## Capacity of the high-low-high constraint

### Three cells on a word line

Consider $n$ single-level cells along one word line of a planar NAND array. Cell $i$ has the level $x_i=0$ (erased, low threshold voltage) or $x_i=1$ (programmed, high threshold voltage). We model interference by a linear coupling to the two nearest neighbours, without noise and without coupling to other word lines. The threshold voltage is

$$V_i=V_e+\Delta V\,x_i+g\,\Delta V\,(x_{i-1}+x_{i+1}),\qquad x_0=x_{n+1}=0,$$

where $V_e$ is the erased threshold, $\Delta V$ the programming step and $g$ the coupling ratio. A cell reads as 1 if $V_i>V_e+M$, where $M$ is the read margin, and as 0 otherwise.

Take the assumed values $\Delta V$ = 4 V, $g$ = 0.08 and $M$ = 0.5 V. In this model one programmed neighbour raises an erased cell by 0.32 V and two raise it by 0.64 V, so that

$$g\,\Delta V<M<2g\,\Delta V<\Delta V .$$

Under these inequalities a programmed cell reads correctly, and an erased cell is misread if and only if both its neighbours are programmed. Three cells are the shortest line with an error: of their eight words, 101 reads as 111 and the other seven read correctly.

Call a word *allowed* if it contains no 101 in consecutive cells, and let $N_n$ be the number of allowed words of length $n$. The capacity of the constraint, in bits per cell, is

$$C=\lim_{n\to\infty}\frac{\log_2N_n}{n}.$$

Writing forbidden words cannot increase the number of distinguishable messages. A cell that reads as 0 is erased, so neither of its neighbours can be misread, and they are not both programmed. Every word that is read out is therefore allowed, and the line has $N_n$ distinct outputs.

### The three-state model

Build a word from left to right and record how much of the forbidden pattern stands at its end. There are three states:

- $S_1$: the word ends in 1.
- $S_2$: the word ends in 10.
- $S_0$: any other allowed word, including the empty one.

No two of these can be merged. The continuation 1 is forbidden from $S_2$ but allowed from $S_0$ and $S_1$, and the continuation 01 is forbidden from $S_1$ but allowed from $S_0$. Three is thus the smallest number of states that decides which continuations are allowed.

From $S_0$, a 0 leads to $S_0$ and a 1 to $S_1$. From $S_1$, a 1 leads to $S_1$ and a 0 to $S_2$. From $S_2$, a 0 leads to $S_0$. Let $T_{jk}$ be the number of symbols that lead from $S_j$ to $S_k$. Each allowed word corresponds to one path starting at $S_0$, so

$$T=\begin{pmatrix}1&1&0\\0&1&1\\1&0&0\end{pmatrix},\qquad N_n=\sum_{k=0}^{2}(T^n)_{0k}.$$

The characteristic polynomial is

$$p(z)=\det(z\mathbb 1-T)=z(z-1)^2-1=z^3-2z^2+z-1 .$$

By the Cayley–Hamilton theorem $p(T)=0$, which gives

$$N_{n+3}=2N_{n+2}-N_{n+1}+N_n,\qquad N_0=1,\quad N_1=2,\quad N_2=4 .$$

The first step returns $N_3=7$, the count found for three cells.

### Solution in closed form

The substitution $z=\tfrac23(1+w)$ turns $p(z)=0$ into $4w^3-3w=25/2$. For $|w|\le1$ the left side lies between $-1$ and $1$, and outside that interval it is monotonic, so there is one real solution. With $w=\cosh\theta$ the left side equals $\cosh3\theta$, and the real root is

$$\lambda=\frac23\left[1+\cosh\left(\frac13\operatorname{arcosh}\frac{25}{2}\right)\right].$$

Its value is $\lambda$ = 1.75488. The other two roots form a conjugate pair $\mu,\bar\mu$. The three roots have sum 2 and product 1, so $\operatorname{Re}\mu=1-\lambda/2$ and $|\mu|=\lambda^{-1/2}$ = 0.7549.

To find the weight of each root, multiply the series $\sum_n N_nz^{-n-1}$ by $p(z)$. The recurrence cancels all negative powers and leaves $N_0z^2+(N_1-2N_0)z+(N_2-2N_1+N_0)=z^2+1$. Hence, for $|z|>\lambda$,

$$\sum_{n=0}^{\infty}\frac{N_n}{z^{n+1}}=\frac{z^2+1}{p(z)} .$$

Partial fractions, each expanded in powers of $1/z$, give

$$N_n=a\lambda^n+2\operatorname{Re}(b\mu^n),\qquad a=\frac{\lambda^2+1}{p'(\lambda)},\quad b=\frac{\mu^2+1}{p'(\mu)},$$

with $p'(z)=3z^2-4z+1$. Numerically, $a$ = 1.2672 and $2|b|$ = 0.370. Since $2|b|<1/2$ and $|\mu|<1$, the oscillating term is smaller than $1/2$ in magnitude for every $n\ge0$. Thus $N_n$ is the integer nearest to $a\lambda^n$, and the limit defining the capacity is

$$C=\log_2\lambda ,$$

or 0.8114 bits per cell.

| $n$ | $N_n$ | $a\lambda^n$ | $(\log_2N_n)/n$ |
|---|---|---|---|
| 3 | 7 | 6.849 | 0.9358 |
| 4 | 12 | 12.018 | 0.8962 |
| 8 | 114 | 113.981 | 0.8541 |
| 16 | 10252 | 10251.996 | 0.8327 |

The rates in the last column exceed $C$ because of an end contribution: $\log_2N_n-nC$ tends to $\log_2a$ = 0.342 bit for the whole line, and this is shared among $n$ cells.

### Reaching the capacity with blocks

A block of $n$ cells can store $\lfloor\log_2N_n\rfloor$ bits by assigning a different allowed word to each bit string. Adjacent blocks could form 101 across their boundary, so insert one joining cell between them. Set it to 1 if both its neighbours are 1, and to 0 otherwise. A joining 0 then does not lie between two 1s, and a joining 1 has no 0 beside it, so neither can be part of 101. The rate of this code is

$$R_n=\frac{\lfloor\log_2N_n\rfloor}{n+1},$$

which tends to $C$ as $n\to\infty$. For $n$ = 64 a block holds 52 bits, and the rate is 0.800 bits per cell, or 98.6 percent of capacity.

Compared with the rate of all allowed words, drawn as the smooth approximation $C+(\log_2a)/n$, the code rate $R_n$, shown as one point for each block length, approaches $C$ = 0.8114 bits per cell from the opposite side. The end contribution keeps the curve above capacity, while the joining cell and the rounding down to whole bits keep the code below it. The rise of $R_n$ is uneven, because the rate falls back whenever an added cell brings no further whole bit.

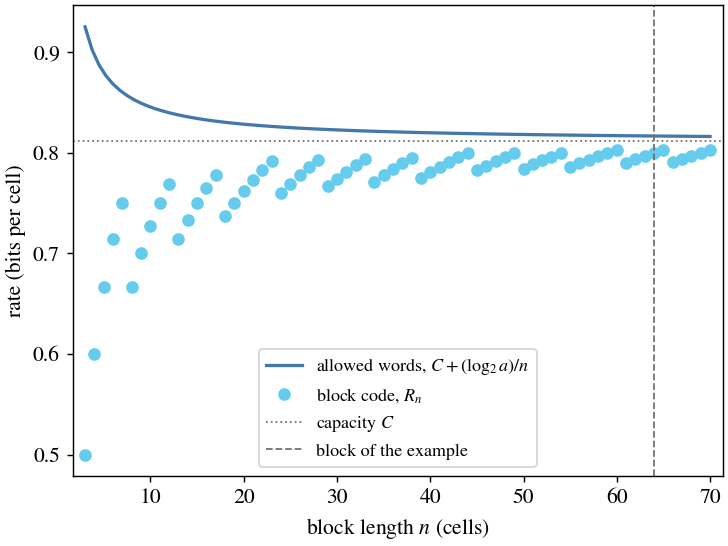

### Comparison with general $q$

Now let each cell have the levels $0,\dots,q-1$, with $q\ge2$. As the premise, forbid the consecutive pattern $(q-1),0,(q-1)$ and allow every other pattern. The same three states suffice if the top level $q-1$ takes the role of the 1.

From $S_0$, the top level leads to $S_1$ and the other $q-1$ levels lead to $S_0$. From $S_1$, the top level leads to $S_1$, level 0 to $S_2$, and the $q-2$ intermediate levels to $S_0$. From $S_2$, the $q-1$ levels below the top lead to $S_0$. Therefore

$$T_q=\begin{pmatrix}q-1&1&0\\q-2&1&1\\q-1&0&0\end{pmatrix},$$

and expansion of the determinant along the first row gives

$$\begin{aligned}p_q(z)&=(z-q+1)(z-1)z-(q-2)z-(q-1)\\&=z^3-qz^2+z-(q-1).\end{aligned}$$

The matrix is non-negative. It is irreducible because of the cycle $S_0\to S_1\to S_2\to S_0$, and aperiodic because of the loop at $S_0$. By the Perron–Frobenius theorem its largest real eigenvalue $\lambda_q$ is simple, exceeds the others in modulus and has positive eigenvectors. Consequently $N_n/\lambda_q^n$ tends to a positive constant, and

$$\boxed{C_q=\log_2\lambda_q,\qquad \lambda_q\ \text{the largest root of}\ z^3-qz^2+z-(q-1)=0 .}$$

The substitution $z=\tfrac13\left(q+2w\sqrt{q^2-3}\right)$ gives $4w^3-3w=K_q$, with

$$K_q=\frac{2q^3+18q-27}{2(q^2-3)^{3/2}} .$$

For $q\ge2$ the numerator exceeds $2q^3$ and the denominator is smaller than $2q^3$. So $K_q>1$, and there is again one real root:

$$\lambda_q=\frac13\left[q+2\sqrt{q^2-3}\,\cosh\left(\frac13\operatorname{arcosh}K_q\right)\right].$$

At $q=2$ the intermediate levels disappear, $T_q$ becomes $T$, and $K_2=25/2$. The general statement thus reproduces the single-level capacity of 0.811 bits per cell.

The cost of the constraint follows from writing $p_q(z)=(z-q)(z^2+1)+1$. Since $p_q(q-1)=-(q-1)^2<0$ and $p_q(q)=1$, the root lies between $q-1$ and $q$, and it satisfies $q-\lambda_q=1/(1+\lambda_q^2)$. The loss relative to unconstrained cells is

$$L_q=\log_2q-C_q=-\log_2\left[1-\frac{1}{q(1+\lambda_q^2)}\right].$$

As $q\to\infty$, $\lambda_q/q\to1$ and hence $q^3L_q\to1/\ln2$. The last three columns below are in bits per cell.

| $q$ | $\lambda_q$ | $C_q$ | $L_q$ | $1/(q^3\ln2)$ |
|---|---|---|---|---|
| 2 | 1.7549 | 0.81137 | 0.189 | 0.180 |
| 4 | 3.9395 | 1.97800 | 0.0220 | 0.0225 |
| 8 | 7.9846 | 2.99721 | 0.00279 | 0.00282 |
| 16 | 15.9961 | 3.99965 | 3.51 × 10⁻⁴ | 3.52 × 10⁻⁴ |

The bounds $q-1<\lambda_q<q$ make $q(1+\lambda_q^2)$ increase with $q$, so the loss decreases with each added level. It is largest for single-level cells, where forbidding high-low-high costs 18.9 percent of the unconstrained one bit per cell.